\section*{Inhibition of metal etching by a background oxidant}

\subsection*{Statement}

A metal film is etched by chlorine under ion bombardment while a background oxidant reaches it with flux $J_w$ (molecules per unit area and time). The oxidant sticks with probability $s$ on bare metal and turns it to oxide, which does not etch. Ions of flux $J_i$ clear the oxide with yield $Y$. The steady etch rate is
\begin{equation}
R=\frac{R_0}{1+\beta},\qquad \beta=\frac{sJ_w}{YJ_i},
\label{eq:main}
\end{equation}
where $R_0$ is the rate at the same chlorine and ion fluxes without oxidant. The rate is halved when $sJ_w=YJ_i$.

If the oxidant is an ideal gas of molecular mass $m$, temperature $T$ and partial pressure $p$, then
\begin{equation}
\beta=\frac{p}{p_{1/2}},\qquad
p_{1/2}=\frac{YJ_i}{s}\sqrt{2\pi m k_{\mathrm B}T}.
\label{eq:phalf}
\end{equation}

The steady state is approached with the time constant
\begin{equation}
\tau=\frac{N}{sJ_w+YJ_i},
\label{eq:tau}
\end{equation}
where $N$ is the number of surface sites per unit area. A film that starts fully covered by oxide sites is etched in time $t$ to the depth
\begin{equation}
h(t)=R\left[t-\tau\left(1-e^{-t/\tau}\right)\right].
\label{eq:depth}
\end{equation}

\subsection*{Premises and conventions}

A \emph{site} is the patch of surface that one sticking oxidant molecule turns to oxide. With this convention a molecule that delivers two oxygen atoms still converts one site. The fraction of sites that are oxide is $\theta$, so the bare fraction is $1-\theta$.

\begin{enumerate}
\item All sites have the same area and receive the same fluxes. An oxidant molecule that strikes a bare site sticks with probability $s$ and converts that site. One that strikes an oxide site leaves the coverage unchanged.
\item $Y$ is the mean number of oxide sites cleared per ion that lands on oxide. Nothing but ions clears oxide. A cleared site is bare metal, and the clearing itself removes no metal.
\item A bare site recedes at the speed $R_0$ and exposes bare metal as it does so. An oxide site does not recede. The etch rate $R$ is the average over the surface.
\item $s$, $Y$, $N$, $R_0$, $J_w$ and $J_i$ are constant in time and independent of $\theta$. All are positive, except that $J_w$ may also be zero.
\end{enumerate}

\subsection*{Proof of the steady rate}

\textbf{Site balance.} Per unit area, $J_w(1-\theta)$ molecules strike bare metal each second, and the fraction $s$ of them sticks. By premise 1 this creates $sJ_w(1-\theta)$ oxide sites per unit area and time. In the same way $J_i\theta$ ions land on oxide, and by premise 2 they clear $YJ_i\theta$ sites. The density of oxide sites is $N\theta$, hence
\begin{equation}
N\frac{d\theta}{dt}=sJ_w(1-\theta)-YJ_i\theta .
\label{eq:balance}
\end{equation}

\textbf{Steady coverage.} Setting the left side to zero and collecting the terms in $\theta$ gives $(sJ_w+YJ_i)\theta=sJ_w$. The bracket is positive, so there is one solution:
\begin{equation}
\theta_s=\frac{sJ_w}{sJ_w+YJ_i}=\frac{\beta}{1+\beta}.
\label{eq:thetas}
\end{equation}
The second form follows on dividing numerator and denominator by $YJ_i$.

\textbf{Rate.} By premise 3 the surface average is $R_0$ times the bare fraction plus zero times the oxide fraction:
\begin{equation}
R=R_0(1-\theta_s)=R_0\left(1-\frac{\beta}{1+\beta}\right)=\frac{R_0}{1+\beta}.
\end{equation}
This is \eqref{eq:main}. The condition $R=R_0/2$ requires $1+\beta=2$, that is $\beta=1$ or $sJ_w=YJ_i$.

\subsection*{Proof of the approach and the depth}

With \eqref{eq:tau} and \eqref{eq:thetas}, the balance \eqref{eq:balance} becomes
\begin{equation}
\frac{d\theta}{dt}=-\frac{\theta-\theta_s}{\tau},
\end{equation}
because $sJ_w=(sJ_w+YJ_i)\theta_s$. For an initial coverage $\theta_0$ the solution is
\begin{equation}
\theta(t)=\theta_s+(\theta_0-\theta_s)e^{-t/\tau}.
\label{eq:thetat}
\end{equation}
Since $\tau>0$, the exponential decays and every initial coverage leads to $\theta_s$. The steady state is therefore stable.

The depth is the time integral of the momentary rate $R_0[1-\theta(t)]$. Inserting \eqref{eq:thetat} and integrating term by term gives
\begin{equation}
h(t)=R_0(1-\theta_s)t+R_0(\theta_s-\theta_0)\,\tau\left(1-e^{-t/\tau}\right).
\label{eq:depthgen}
\end{equation}
For $\theta_0=1$ the second prefactor is $-R_0(1-\theta_s)\tau=-R\tau$, and \eqref{eq:depthgen} reduces to \eqref{eq:depth}. As $t/\tau$ grows, the depth tends to the straight line $R(t-\tau)$.

\subsection*{Proof of the pressure form}

Let the molecules that arrive at the film have the Maxwell distribution of a gas at rest with number density $n=p/(k_{\mathrm B}T)$. With $v$ the velocity component towards the surface, the flux is
\begin{equation}
J_w=n\int_0^\infty v\,\sqrt{\frac{m}{2\pi k_{\mathrm B}T}}\;
e^{-mv^2/(2k_{\mathrm B}T)}\,dv
=n\sqrt{\frac{k_{\mathrm B}T}{2\pi m}} .
\end{equation}
The integral was done with $\int_0^\infty v\,e^{-av^2}dv=1/(2a)$ and $a=m/(2k_{\mathrm B}T)$. Substituting $n$ gives
\begin{equation}
J_w=\frac{p}{\sqrt{2\pi m k_{\mathrm B}T}} .
\label{eq:flux}
\end{equation}
Inserting \eqref{eq:flux} in the definition of $\beta$ shows that $\beta$ is proportional to $p$. It equals 1 at the pressure $p_{1/2}$ of \eqref{eq:phalf}, which proves that equation.

\subsection*{Consequences}

\textbf{Dwell times.} Let the conversions and clearings of a given site be independent random events with constant rates. A bare site is converted at the rate $sJ_w/N$, so for $J_w>0$ it stays bare for the mean time $t_b=N/(sJ_w)$. An oxide site is cleared at the rate $YJ_i/N$ and stays blocked for the mean time $t_o=N/(YJ_i)$. The long-time bare fraction of the site is
\begin{equation}
\frac{t_b}{t_b+t_o}=\frac{1}{1+t_o/t_b}=\frac{1}{1+\beta},
\end{equation}
in agreement with \eqref{eq:main}. The rate is halved when a site spends equal mean times bare and blocked. The site density $N$ cancels from this ratio, so it sets the time constant but not the steady rate.

\textbf{Sensitivity.} Differentiating the logarithm of \eqref{eq:main} at fixed $s$, $Y$, $J_i$ and $R_0$ gives
\begin{equation}
\frac{d\ln R}{d\ln J_w}=-\frac{\beta}{1+\beta}=-\theta_s .
\end{equation}
The relative response of the rate to a relative change of oxidant flux equals the oxide coverage in magnitude.

\textbf{Tolerated pressure.} The fractional loss of rate is $f=1-R/R_0=\beta/(1+\beta)$. Solving for $\beta$ gives $\beta=f/(1-f)$, and with \eqref{eq:phalf}
\begin{equation}
p_f=p_{1/2}\,\frac{f}{1-f}.
\label{eq:pf}
\end{equation}

\subsection*{Numerical illustration: titanium in Cl$_2$ with a small air leak}

Consider a model titanium film in a Cl$_2$ plasma at a chlorine pressure of 1 Pa. A small air leak holds the O$_2$ partial pressure at the film at 0.0005 Pa, and the gas temperature is 300 K. The leaking air is taken as dry, its nitrogen as inert towards the film, and the oxygen as arriving in the form of undissociated molecules of mass 32 amu. Singly charged ions carry a current density of 10 A\,m$^{-2}$ to the film.

The surface parameters are assumed: $s=$ 0.2, $Y=$ 0.1, $N=$ 5 × 10¹⁸ m$^{-2}$ and $R_0=$ 3 nm\,s$^{-1}$. The results below are therefore those of the model film.

\textbf{Fluxes.} Equation \eqref{eq:flux} gives $J_w=$ 1.34 × 10¹⁹ m$^{-2}$\,s$^{-1}$. The ion flux is the current density divided by the elementary charge, $J_i=$ 6.24 × 10¹⁹ m$^{-2}$\,s$^{-1}$. The two competing site rates are
\begin{itemize}
\item conversion of bare metal: $sJ_w=$ 2.69 × 10¹⁸ m$^{-2}$\,s$^{-1}$;
\item clearing of oxide: $YJ_i=$ 6.24 × 10¹⁸ m$^{-2}$\,s$^{-1}$.
\end{itemize}

\textbf{Steady rate.} Their ratio is $\beta=$ 0.431, so the oxide coverage is $\theta_s=$ 0.301 and the etch rate is $R=$ 2.10 nm\,s$^{-1}$. Oxygen at 0.0500 \% of the chlorine pressure thus lowers the rate by 30.1 \%.

\textbf{Pressure limits.} The rate is halved at an O$_2$ pressure of $p_{1/2}=$ 0.00116 Pa. To keep the loss at $f=$ 0.1, equation \eqref{eq:pf} requires an O$_2$ pressure of 1.29 × 10⁻⁴ Pa.

The step from the steady rate \eqref{eq:main} to these pressure limits is shown by plotting $R$ against the O$_2$ partial pressure $p$, with $R_0=$ 3 nm\,s$^{-1}$, $s=$ 0.2, $Y=$ 0.1, an ion current density of 10 A\,m$^{-2}$ and a gas temperature of 300 K held fixed. The rate stays close to $R_0$ at low pressure, crosses $R_0/2$ at $p_{1/2}$ and falls towards zero above it. The assumed leak lies between $p_f$ for a loss of 10 \% and $p_{1/2}$, on the falling part of the curve.

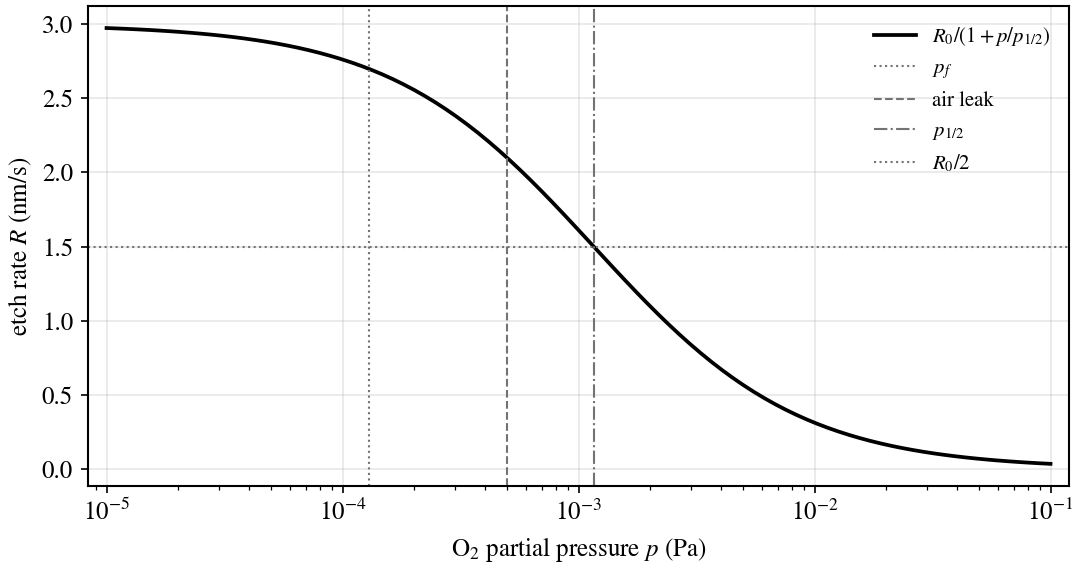

\textbf{Depth.} The time constant is $\tau=$ 0.560 s. If the film starts with all its sites oxidised, equation \eqref{eq:depth} gives a depth of 125 nm after 60 s, compared with 180 nm for a film that starts bare and is etched for the same time without oxidant.